Limits and scaling of the growth rate: GaAs from triethylgallium

In a horizontal reactor, triethylgallium (TEGa) must cross a layer of gas and then react on the substrate. At each "Predict", answer before reading on.

1. The model

Take a steady, isothermal, ideal gas at temperature T and pressure p. TEGa is dilute, with inlet mole fraction x and number density c_in = xp/(k_BT). The boundary layer is modelled as a stagnant film of thickness δ with diffusion coefficient D, so the transfer coefficient is h = D/δ. There is no gas-phase reaction.

Arsenic is in excess, and the surface consumes TEGa irreversibly with flux J = k_s c_s, where c_s is the gas density at the surface. Each molecule consumed adds one gallium atom, so the growth rate is G = ΩJ, with Ω the crystal volume per gallium atom. Until section 5, the density at the film's outer edge is c_in: nothing has been lost upstream.

Predict: how many dimensionless groups govern J?

The five quantities J, c_in, k_s, D and δ involve three dimensions: particle number, length and time. That leaves two groups, J/(hc_in) and the Damköhler number Da = k_sδ/D = k_s/h. The first must be a function of the second.

2. The series law and its limits

Steady diffusion makes the density profile linear, so J = h(c_in − c_s). Equating this to k_s c_s gives c_s = c_in/(1 + Da), and therefore

G = Ωc_in K, with K = k_s h/(k_s + h).

The resistances add: 1/K = 1/k_s + 1/h.

Predict: which coefficient survives in each limit, and what sign has the first correction?

Define the kinetic rate G_k = Ωc_in k_s and the transport rate G_t = Ωc_in h. Then G = G_k/(1 + Da) = G_t/(1 + 1/Da), and the geometric series gives

Da ≪ 1: G = G_k(1 − Da + …),
Da ≫ 1: G = G_t(1 − 1/Da + …).

The smaller coefficient controls growth, and the other step lowers the rate. The asymptotes cross at k_s = h, where G is half of either. G_k exceeds G by at most one tenth for Da ≤ 1/10, and G_t does so for Da ≥ 10.

3. Temperature

Assume that δ is constant and that

k_s = k₀ exp[(E/k_B)(1/T₀ − 1/T)],
D = D₀(T/T₀)^(3/2)(p₀/p).

Predict: at fixed x and p, does the Arrhenius slope vanish under transport control?

Define the apparent activation energy E_app = k_BT² d ln G/dT. The series law gives

d ln G = d ln c_in + (d ln k_s + Da d ln h)/(1 + Da).

With c_in ∝ 1/T and h ∝ T^(3/2), this becomes

E_app = k_BT/2 + (E − 3k_BT/2)/(1 + Da).

For small Da, E_app ≈ E − k_BT − (E − 3k_BT/2)Da. For large Da, E_app ≈ k_BT/2 + (E − 3k_BT/2)/Da, so a slope remains. At the crossover, E_app = E/2 − k_BT/4.

Choose x = 0.0001, p = p₀ = 10000 Pa and T₀ = 800 K. Assume k₀ = 0.3 m/s, E = 1.2 eV, D₀ = 20 cm²/s, δ = 10 mm and Ω = 0.045 nm³. The following numbers belong to this model.

T (K) | Da | G (nm/s) | E_app (eV)
650 | 0.0369 | 0.0261 | 1.10
800 | 1.50 | 0.489 | 0.473
950 | 18.1 | 0.841 | 0.0973

Since d ln Da/d ln T = E/(k_BT) − 3/2, Da rises with T while k_BT < 2E/3. Solving Da = 1 in this range puts the crossover at 780 K. The mixed regime, 1/10 < Da < 10, extends from 684 K to 909 K.

At 950 K the rate is within one tenth of G_t, yet the second term of E_app still exceeds the first. The slope approaches its limit later than the rate, because its correction carries the large factor E/(k_BT).

The bend in G around 780 K, where it is half of either asymptote, marks the passage from kinetic to transport control. The plot shows G, G_k and G_t against temperature at fixed x = 0.0001, p = 10000 Pa and δ = 10 mm, with the mixed regime between the outer vertical lines. Below that regime G follows the steep G_k; above it G approaches G_t, which still rises slowly, as T^(1/2).

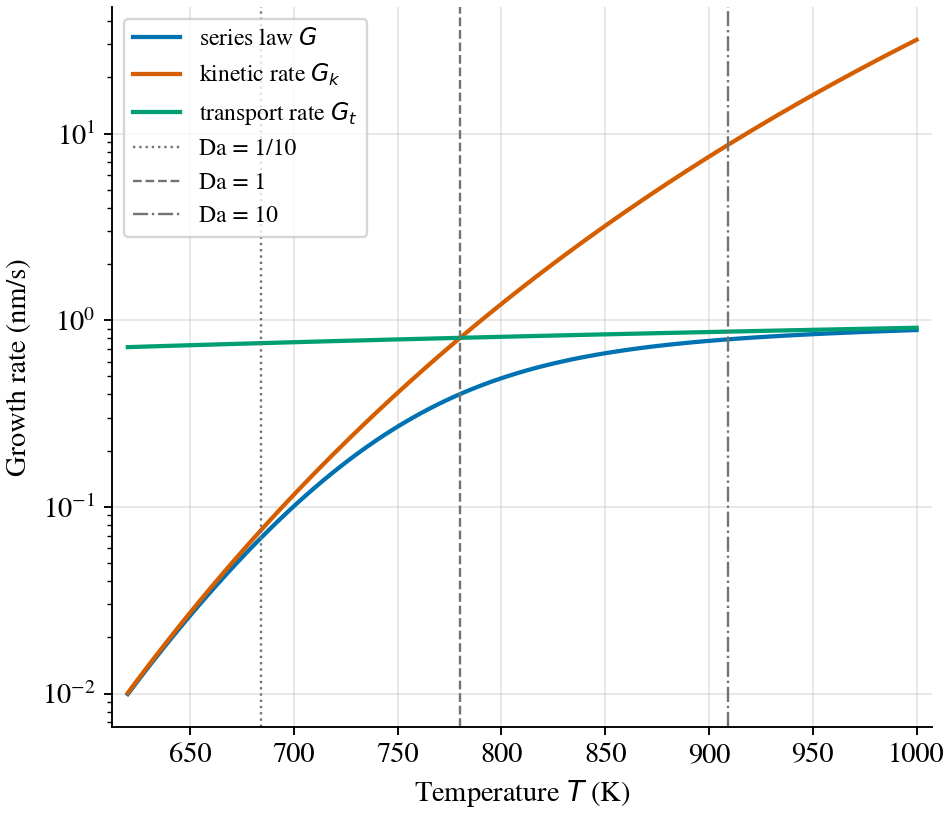

4. Pressure

Predict: at fixed T, x and δ, does doubling p double G?

Here c_in ∝ p and h ∝ 1/p, so G_t is independent of pressure. Meanwhile Da = p/p*, where p* = p₀h(p₀)/k_s. Thus

G = G_t p/(p + p*).

For p ≪ p*, G ≈ G_t(p/p*)(1 − p/p*), so doubling p nearly doubles G. For p ≫ p*, the rate saturates as G_t(1 − p*/p). Lowering the pressure moves growth toward kinetic control. At T₀ the model's crossover pressure is 6670 Pa.

5. Depletion along the reactor

Let the gas outside the film be mixed across its height and carry a volume flow q per unit width. One wall grows, starting at z = 0, and diffusion along the flow is omitted. The balance q dc/dz = −Kc gives

G(z) = Ωc_in K exp(−z/ℓ), with ℓ = q/K.

A substrate of length L introduces a new group, N = L/ℓ.

Predict: what limits the mean rate when N is large?

Averaging over the substrate gives

G_mean = Ωc_in(q/L)[1 − exp(−N)].

For N ≪ 1, G_mean ≈ Ωc_in K(1 − N/2): the series law with a depletion correction. For N ≫ 1, G_mean approaches the supply limit Ωc_in q/L, independent of k_s and h, with relative shortfall exp(−N). The leading terms, Ωc_in K and Ωc_in q/L = Ωc_in K/N, cross at N = 1.

At T₀ and p₀, with q = 0.04 m²/s and L = 10 cm, the model gives ℓ = 33.3 cm and N = 0.300. The rate falls from 0.489 nm/s at the leading edge to 0.362 nm/s at the trailing edge, with a mean of 0.422 nm/s.